Thermal crosstalk and disturb count in a phase-change array

A phase-change cell is written into its amorphous state by melting a small volume. The heat also reaches the neighbouring cells, where it can crystallise amorphous material. This derivation finds the temperature rise at a neighbour, shows how it scales with cell size, and turns it into a number of write pulses that the neighbour is guaranteed to survive.

1. Premises and conventions

The cell that receives a write pulse is called the aggressor. The cell whose stored amorphous state is at risk is called the victim.

(a) Phase-change material, electrodes and oxide are replaced by one unbounded, uniform and isotropic medium with thermal conductivity κ and heat capacity per volume C. Both are constant, and latent heat is left out. The diffusivity is D = κ/C.

(b) Each aggressor is a point source. It delivers the constant power P during a pulse of length tₚ and no power otherwise. At any moment at most one aggressor is on.

(c) The ambient temperature is T₀, and θ = T − T₀ is the temperature rise. The melting temperature is Tₘ, and ΔTₘ = Tₘ − T₀.

(d) The melt radius a is the radius at which the temperature equals Tₘ at the end of a single pulse that starts from T₀.

(e) Cell centres are at least one pitch p apart. The victim's amorphous region is a sphere of radius a around its own centre, with p > 2a.

(f) Counting starts after the victim has been written and the whole medium has returned to T₀.

(g) Crystallisation at each point of the victim follows dχ/dt = k(T) h(χ), where χ is the local crystalline fraction. The victim fails when χ reaches a fixed value χ_f at any point of its amorphous region.

2. Temperature around a source that is switched on

Let r be the distance from the source. Fourier's law gives the outward heat flux q = −κ ∂θ/∂r. A shell between r and r + dr stores the difference between the heat entering and the heat leaving it:

C ∂θ/∂t = (κ/r²) ∂/∂r (r² ∂θ/∂r).

Set u = rθ. Then r² ∂θ/∂r = r ∂u/∂r − u, and differentiating this with respect to r leaves r ∂²u/∂r². The balance becomes

∂u/∂t = D ∂²u/∂r².

This is diffusion along a line. Seek a solution that depends on r and t through the single variable η = r/(2√(Dt)), so that u = U(η). The chain rule gives

∂u/∂t = −(η/2t) U′,  ∂²u/∂r² = U″/(4Dt).

Inserting both and multiplying by 4t gives U″ + 2ηU′ = 0. Hence U′ is proportional to exp(−η²). Before switch-on the medium is at T₀, so u must vanish as t → 0 at fixed r, which means U → 0 as η → ∞. Therefore U = B erfc(η), with a constant B that the source fixes.

The power crossing a sphere of radius r is

−4πr²κ ∂θ/∂r = 4πκB [erfc(η) + (2η/√π) exp(−η²)].

As r → 0 the bracket tends to 1, and the power must tend to P. Hence B = P/(4πκ), and

θ(r,t) = P/(4πκr) · erfc(r/(2√(Dt))).  (1)

A bounded solution u of the line equation is fixed by its initial values and its value at r = 0, so (1) is the required solution.

3. Steady state and the ratio a/p

As t → ∞ at fixed r, the argument of erfc tends to 0 and erfc tends to 1. The steady rise is

θₛ(r) = P/(4πκr).  (2)

The steady rise at the neighbour's centre, divided by the steady rise at radius a, is

θₛ(p)/θₛ(a) = a/p.  (3)

Power and conductivity cancel. The ratio does not require the heater to be a point: if the heat is generated with spherical symmetry inside radius a, the steady flux at r ≥ a is P/(4πr²). Integrating it inward from infinity, where θ = 0, again gives (2).

The centre is not the hottest part of the victim. By the triangle inequality, every point of the victim's amorphous sphere lies at least

d = p − a  (4)

from every aggressor centre, and the point of the sphere facing an aggressor at distance p lies at exactly this distance. The steady ratio there is a/d = a/(p − a), which exceeds a/p. Since failure at one point counts as failure of the cell, the disturb calculation uses d.

4. Power needed to melt in a finite pulse

Premise (d) requires θ(a,tₚ) = ΔTₘ. Define

G = erfc(a/(2√(Dtₚ))).

Equation (1) then gives the power

P = 4πκa ΔTₘ/G.  (5)

Inserting this in (2) gives the steady rise that the same power would produce at distance d:

θₛ(d) = (a/d) ΔTₘ/G.  (6)

The factor 1/G appears because a finite pulse needs more power than a steady source to bring radius a to the melting temperature. Its size can be bounded. The definition of erfc gives 1 − erfc(η) = (2/√π) ∫₀^η exp(−y²) dy, and the integrand is at most 1. Hence

1 − G ≤ a/√(πDtₚ).  (7)

When a is much smaller than √(πDtₚ), G is therefore close to 1 and (6) approaches the steady estimate ΔTₘ a/d.

5. Scaling

Multiply every length by s, every time by s² and the power by s. In (1), P/r stays the same and so does r/√t. Thus the temperature at corresponding points and times is unchanged.

In the steady state no time enters. If a and p shrink by the same factor and the power is adjusted to keep the melt isotherm at a, then a/p and a/(p − a) stay the same, and so do the steady temperatures at the neighbour.

If the pitch shrinks while the melt radius stays fixed, both ratios rise. If all lengths shrink but tₚ stays fixed, G rises towards 1, so the rise in (6) falls towards its steady estimate.

6. Heat from a train of pulses

The heat equation is linear, so the rises caused by separate portions of heat add. Let g(r,t) be the rise at distance r and time t after the release of one unit of energy. Switching on unit power amounts to releasing energy at a constant rate, so g is the time derivative of (1) divided by P:

g(r,t) = exp(−r²/(4Dt)) / (8π^(3/2) κ √D t^(3/2)).  (8)

This function is positive. At fixed t it decreases with distance. Its integral over all times is the steady value of (1) per unit power:

∫₀^∞ g(r,t) dt = 1/(4πκr).  (9)

Now let any sequence of pulses come from any of the aggressors. At a point of the victim, each aggressor distance is at least d, so replacing it by d can only raise the calculated temperature. After this replacement the aggressors act like one source whose power is either 0 or P. Equation (9) then gives two results:

0 ≤ θ(t) ≤ θₛ(d),  (10)

∫ θ dt ≤ N tₚ θₛ(d),  (11)

where N is the total number of pulses received by all aggressors since counting began. The first holds because the source power never exceeds P. The second holds because the total energy is N P tₚ. Both include the heat that lingers after each pulse, and neither requires a pause between pulses.

7. Adding up partial crystallisation

Separate the variables in premise (g):

∫₀^(χ_f) dχ/h(χ) = ∫ k(T) dt.

The left side is a constant H, assumed finite and positive. At constant temperature, failure takes the time t_c(T) = H/k(T). Define the rate w(T) = 1/t_c(T). Under a changing temperature, failure occurs when the progress

X = ∫ w(T(t)) dt  (12)

reaches 1. Heating intervals therefore add even when they are separated by cool intervals.

The temperature dependence is taken as an Arrhenius law with activation energy E, fixed by a time t_r at a reference temperature T_r:

t_c(T) = t_r exp[(E/k_B)(1/T − 1/T_r)].  (13)

With Q = E/k_B, the rate w is proportional to exp(−Q/T), and its second derivative is

w″ = w Q(Q − 2T)/T⁴.

The rate is therefore convex at temperatures below Q/2 = E/(2k_B). Convexity means that the curve lies on or below the chord joining two of its points.

8. The disturb count

Let T₁ = T₀ + θₛ(d), and require T₁ < E/(2k_B). Write w₀ = w(T₀) and w₁ = w(T₁). By (10), the victim's temperature stays between T₀ and T₁, so the chord gives

w(T₀ + θ) ≤ w₀ + (θ/θₛ(d)) (w₁ − w₀).

Integrate over the elapsed time t_e and use (11):

X ≤ w₀t_e + Ntₚ(w₁ − w₀).

The elapsed time consists of pulse time Ntₚ and idle time t_i, during which no aggressor is on. With t_e = Ntₚ + t_i the inequality becomes

X ≤ t_i/t_c(T₀) + Ntₚ/t_c(T₁).  (14)

The complete history does no more damage than an idle period at T₀ followed by N full pulse lengths at T₁. This covers both the gradual warming during a pulse and the cooling tail after it.

Let f = t_i/t_c(T₀) be the share of the allowance used by idle storage, with f < 1. The victim survives if

N < (1 − f) N_d,  N_d = t_c(T₁)/tₚ.  (15)

N_d is a guaranteed count under the premises. It is shared by all aggressors: if M cells receive n pulses each, then N = Mn. Rewriting the victim and letting the medium cool starts a new count.

The scaling of N_d follows from section 5. If lengths scale by s and tₚ by s², T₁ is unchanged and N_d scales as 1/s². In the steady estimate G = 1, a common change of all lengths at fixed tₚ leaves N_d unchanged.

9. Sensitivity and required pitch

At fixed a and tₚ, the pitch enters through d. Equation (6) gives dT₁/dp = −θₛ(d)/d, while (13) gives d(ln N_d)/dT₁ = −E/(k_BT₁²). Their product is

d(ln N_d)/dp = E θₛ(d)/(k_BT₁²d).  (16)

The derivative is positive, so a larger pitch raises the count.

To design for a required count N_r with f = 0, set t_c(T₁) = N_rtₚ in (13) and solve for the highest permitted victim temperature T_L:

1/T_L = 1/T_r + (k_B/E) ln(N_rtₚ/t_r).  (17)

Setting T₀ + θₛ(d) = T_L in (6), and using p = a + d, gives the pitch

p_r = a [1 + ΔTₘ/(G(T_L − T₀))],  (18)

provided T_L lies between T₀ and E/(2k_B) and the result satisfies p_r > 2a. At a larger pitch T₁ is lower, so the guaranteed count exceeds N_r.

10. Numerical illustration: Ge₂Sb₂Te₅ cells in SiO₂

Consider a model array of Ge₂Sb₂Te₅ cells in SiO₂ at a pitch of 40 nm. The ambient temperature is 330 K, the pulse length is 100 ns, and the idle storage time is 10⁷ s.

The remaining parameters are assumed values of the model:

Melt radius: a = 10 nm
Melting temperature: Tₘ = 900 K
Conductivity of the uniform medium: κ = 1 W/(m K)
Heat capacity per volume: C = 2 × 10⁶ J/(m³ K)
Activation energy: E = 2.5 eV
Crystallisation time at the reference temperature: t_r = 3 × 10⁸ s
Reference temperature: T_r = 380 K

The results below belong to this model.

Step 1: pulse factor and power. The diffusivity is D = 5.00 × 10⁻⁷ m²/s. The length √(πDtₚ) is 396 nm, and G = 0.975. Equation (5) gives P = 73.5 µW.

Step 2: temperature at the victim. The steady ratio at the centre is a/p = 0.250. At the near edge, d = 30.0 nm and a/d = 0.333. With the factor 1/G included, the temperatures that bound the heating are

centre: T₀ + θₛ(p) = 476 K
near edge: T₁ = 525 K.

The convexity limit E/(2k_B) is 1.45 × 10⁴ K, which lies above T₁.

Step 3: crystallisation time and count. Equation (13), divided by the pulse length, gives

centre: t_c = 60.2 s and t_c/tₚ = 6.02 × 10⁸
near edge: t_c(T₁) = 0.211 s and N_d = 2.11 × 10⁶.

Using the centre temperature in place of the near-edge temperature would raise the calculated count by a factor of 286. The guaranteed count for the whole amorphous sphere is the near-edge value.

Step 4: idle storage. The idle share is f = 3.16 × 10⁻⁷, which is below one millionth. By (15), the guaranteed count is (1 − f)N_d = 2.11 × 10⁶, shared by all aggressors.

Step 5: margin for a single pulse. Integrating the excess rate w − w₀ for one pulse starting from T₀, up to 100 pulse lengths after switch-off, gives 0.0990 times tₚw₁. The bound allows for tₚw₁ per pulse, so this part of the thermal history uses less than the bound reserves for it.

Step 6: pitch. At the present pitch, (16) gives a change in ln N_d of 0.684 per nm. For a required count of 10⁸, (17) permits a victim temperature of T_L = 491 K. Equation (18) then gives p_r = 46.4 nm at the same melt radius and pulse length. In this model the required count calls for a larger pitch than the original one.

How large must the pitch be for the guaranteed count to reach the required one? The near-edge count N_d and the count calculated from the centre temperature are plotted against p, with the melt radius held at 10 nm, the pulse length at 100 ns and the ambient temperature at 330 K. Both counts rise steeply with pitch, but N_d reaches the required 10⁸ only at p_r = 46.4 nm, whereas the centre curve crosses that level at a smaller pitch, where the guarantee does not yet hold.

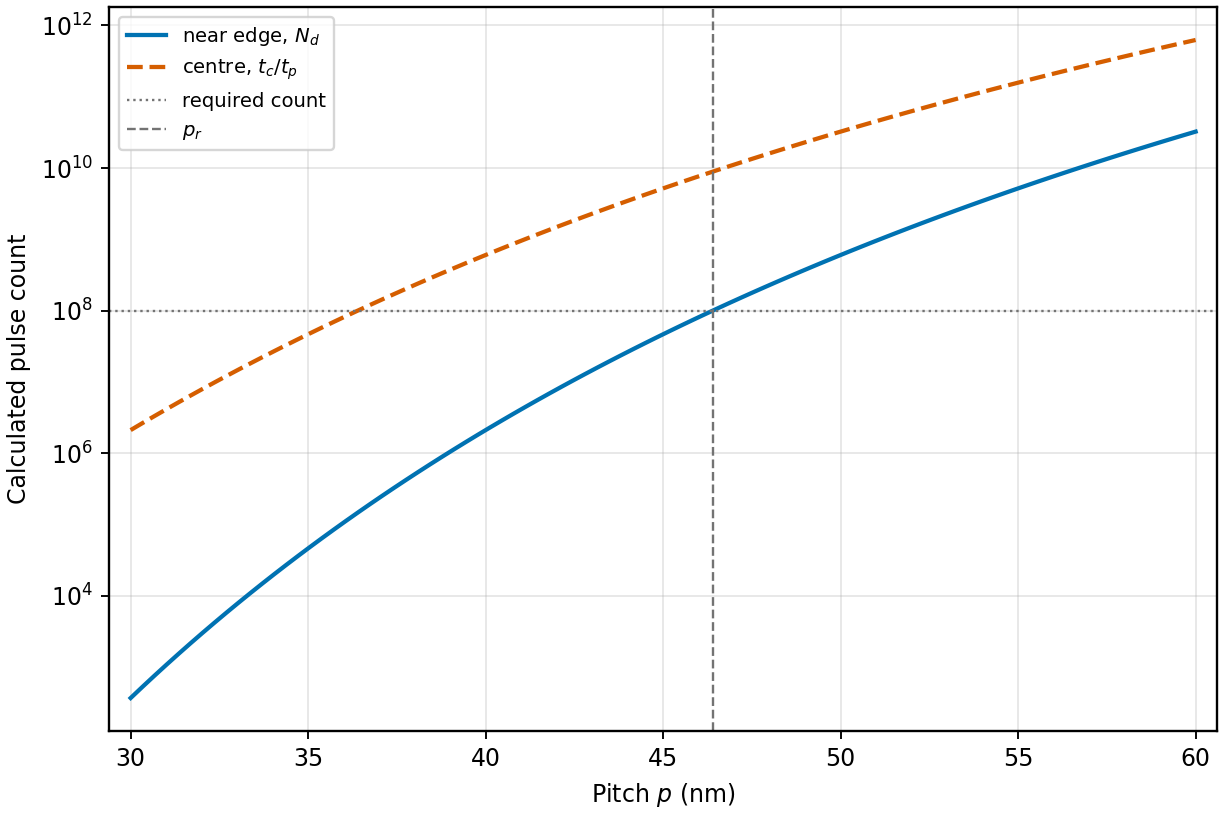

